Electrostatic scale length of single-gate and double-gate ultrathin oxide transistors

How far does a disturbance of the potential at the drain end reach into the channel? The answer is a length L₀ set by two thicknesses and two permittivities. Cover the text below each "Predict" and answer before reading on.

PREMISES AND CONVENTIONS

x is the distance into the channel from a plane x = 0 at the drain end, and the channel is treated as extending to x → ∞. The device is uniform along its width. The semiconductor film has thickness t_s and permittivity ε_s. Each gate oxide has thickness t_ox and permittivity ε_ox. Both permittivities are positive constants within their layers.

(a) Each gate is an equipotential covering all x > 0.
(b) For x > 0 all charge, in the layers and at their interfaces, is fixed and independent of x. The response of mobile charge to the disturbance is left out, as a model of a depleted channel.
(c) In the single-gate device the normal field at the free film surface is zero.
(d) The double-gate device is symmetric: equal oxides on both sides of the film.

Let φ_long(y) be the x-independent potential that has the same fixed charge and gate voltages, and meets (c) in the single-gate case. Write the full potential as φ = φ_long(y) + u(x,y).

STEP 1. THE EQUATION FOR THE DISTURBANCE

Predict: which equation does u obey, and what is its value at a gate?

Both φ and φ_long satisfy Poisson's equation with the same charge. Subtracting the two equations removes the charge:

∂/∂x(ε ∂u/∂x) + ∂/∂y(ε ∂u/∂y) = 0.

Both potentials have the same value at a gate, so u = 0 there. At the film–oxide interface u and ε ∂u/∂y are continuous, because the fixed interface charge has cancelled too. Finally, u stays bounded as x → ∞.

STEP 2. ONE HALF-PROBLEM FOR BOTH DEVICES

Place y = 0 at the free surface of the single-gate film, with y increasing towards the gate. Premise (c) gives ∂u/∂y = 0 at y = 0.

For the double gate, place y = 0 at the middle of the film. Any u splits into a part even in y and a part odd in y, and by symmetry each part satisfies the equations separately.

Predict: what does the even part satisfy at y = 0?

A smooth even function has zero slope at its centre, so again ∂u/∂y = 0. Both cases therefore share one half-problem:

film: 0 < y < a
oxide: a < y < a + t_ox
gate: y = a + t_ox

with a = t_s for one gate and a = t_s/2 for two gates. The odd part is treated in Step 6.

STEP 3. SEPARATE THE VARIABLES

Try u = X(x)Y(y). Since ε depends on y alone, dividing the equation by εXY gives

X″/X = −(εY′)′/(εY) = μ.

The left side depends on x alone and the middle on y alone, so μ is a constant.

Predict: is μ positive or negative?

Multiply (εY′)′ = −μεY by Y and integrate by parts from 0 to a + t_ox. The boundary term YεY′ vanishes at y = 0, where Y′ = 0, and at the gate, where Y = 0. It is continuous at the interface. Hence

μ = ∫εY′² dy / ∫εY² dy.

This is positive: μ = 0 would make Y constant, and the gate condition would make that constant zero. Set μ = k² with k > 0. Then X is a combination of exp(−kx) and exp(+kx), and boundedness leaves exp(−kx). Each mode has the decay length 1/k.

STEP 4. MATCH FILM AND OXIDE

In each layer ε is constant, so Y″ = −k²Y. The conditions at y = 0 and at the gate select

film: Y = A cos(ky)
oxide: Y = B sin[k(a + t_ox − y)].

Predict: write the two interface conditions at y = a.

Continuity of Y: A cos(ka) = B sin(kt_ox).

Continuity of εY′, with the common factor −k removed: ε_s A sin(ka) = ε_ox B cos(kt_ox).

These are two homogeneous linear equations for A and B. A nonzero solution requires a zero determinant:

ε_s sin(ka) sin(kt_ox) = ε_ox cos(ka) cos(kt_ox).

Where neither cosine is zero, division gives

tan(kt_ox) tan(ka) = ε_ox/ε_s.

STEP 5. PICK THE SLOWEST MODE

The equation has many roots. The slowest decay belongs to the smallest k.

Predict: in which interval does the smallest root lie?

Let K = π/(2 max(a, t_ox)). For 0 < k < K both arguments lie between 0 and π/2. Both tangents are positive and increasing, and their product rises from 0 without bound as k → K. It therefore equals ε_ox/ε_s exactly once in this interval. Call this root k₁ and define L₀ = 1/k₁.

The slowest mode has a definite sign. Both k₁a and k₁t_ox are below π/2, so the cosine in the film and the sine in the oxide are positive up to the gate, and continuity gives A and B the same sign.

STEP 6. CHECK THE ODD MODES OF THE DOUBLE GATE

Could an odd mode decay more slowly? In the film it has Y = A sin(ky), and the oxide form is unchanged. Matching gives

A sin(ka) = B sin(kt_ox)
ε_s A cos(ka) = −ε_ox B cos(kt_ox),

so a nonzero solution requires

ε_ox sin(ka) cos(kt_ox) + ε_s cos(ka) sin(kt_ox) = 0.

Predict: can this hold for k < K?

No. Both terms are then positive. Every odd mode has k ≥ K > k₁, so the slowest double-gate mode is the even one.

STEP 7. FROM ONE MODE TO THE WHOLE DISTURBANCE

The equation for Y with its boundary conditions is a regular Sturm–Liouville problem with positive weight ε. By the Sturm–Liouville theorem its modes Yₙ are complete and orthogonal under ∫εYₘYₙ dy, and its eigenvalues are simple. This applies to the single-gate stack and to the full double-gate stack between its two gates. For a square-integrable disturbance u(0,y) at the drain end,

u(x,y) = Σ cₙ Yₙ(y) exp(−kₙx), cₙ = ∫ε u(0,y) Yₙ dy / ∫εYₙ² dy.

Predict: what remains if you multiply by exp(k₁x) and let x grow?

Every later term carries exp[−(kₙ − k₁)x] with kₙ > k₁. The sum of these terms tends to zero in the ε-weighted mean square, leaving c₁Y₁(y). If u(0,y) is nowhere negative and not zero throughout, then c₁ > 0, because Y₁ is positive between the gate boundaries. The far disturbance then decays as exp(−x/L₀).

RESULT

Symmetric double gate:
tan(t_ox/L₀) tan(t_s/(2L₀)) = ε_ox/ε_s

Single gate, zero normal field at the free surface:
tan(t_ox/L₀) tan(t_s/L₀) = ε_ox/ε_s

In each case L₀ is the largest positive solution.

STEP 8. WHAT DOES THE SECOND GATE DO?

Predict: for the same film and oxide thickness, which device has the shorter L₀?

Insert the single-gate root k₁ into the double-gate product. Halving the film argument lowers its tangent, so the product falls below ε_ox/ε_s. The product increases with k, so the double-gate root must be larger. The second gate shortens L₀.

A lower bound follows as well. Since tan z > z for 0 < z < π/2, the root obeys k₁²at_ox < ε_ox/ε_s, or

L₀ > √(ε_s a t_ox/ε_ox).

NUMERICAL ILLUSTRATION

Take a model back-gated stack with the dimensions of a 10 nm InGaZnO film on 10 nm SiO₂. The relative permittivities are assumed to be 16 for the film and 4 for the oxide, so the lengths below belong to this model. The ratio is r = ε_ox/ε_s = 0.250.

Predict: how does the single-gate equation simplify when t_ox = t_s?

The two tangents become equal, and on the first branch both are positive:

tan²(t_s/L₀) = r, so L₀ = t_s/arctan(√r) = 21.6 nm.

The lower bound of Step 8 is 20 nm, which this value exceeds.

Now add an identical oxide and gate on top. With T = tan(t_s/(2L₀)), the double-angle formula gives tan(t_ox/L₀) = 2T/(1 − T²). The double-gate condition becomes

2T²/(1 − T²) = r, so T² = r/(2 + r),

and L₀ = t_s/(2 arctan √[r/(2 + r)]) = 15.5 nm.

The slowest mode falls to one tenth over a distance L₀ ln 10. This is 49.7 nm with the back gate alone and 35.8 nm with both gates.

Oxide thickness t_ox is varied in the plot of L₀ and its lower bound √(ε_s a t_ox/ε_ox), with the film thickness held at 10 nm and the relative permittivities at 16 for the film and 4 for the oxide. The second gate shortens L₀ at every oxide thickness shown. For the thinnest oxides the lower bound falls well below L₀ in both devices.

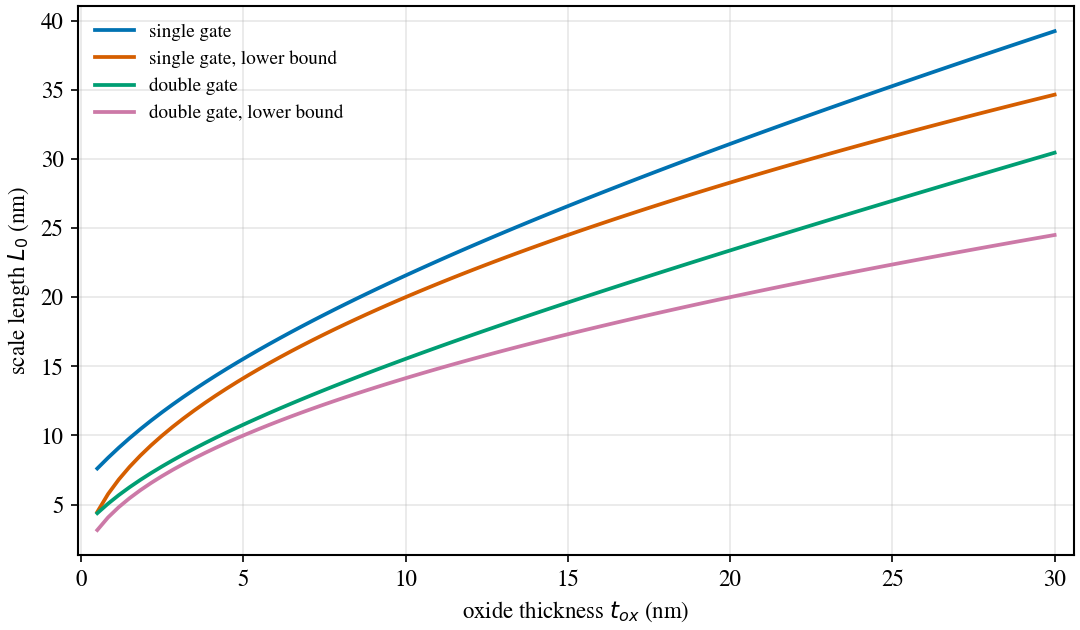

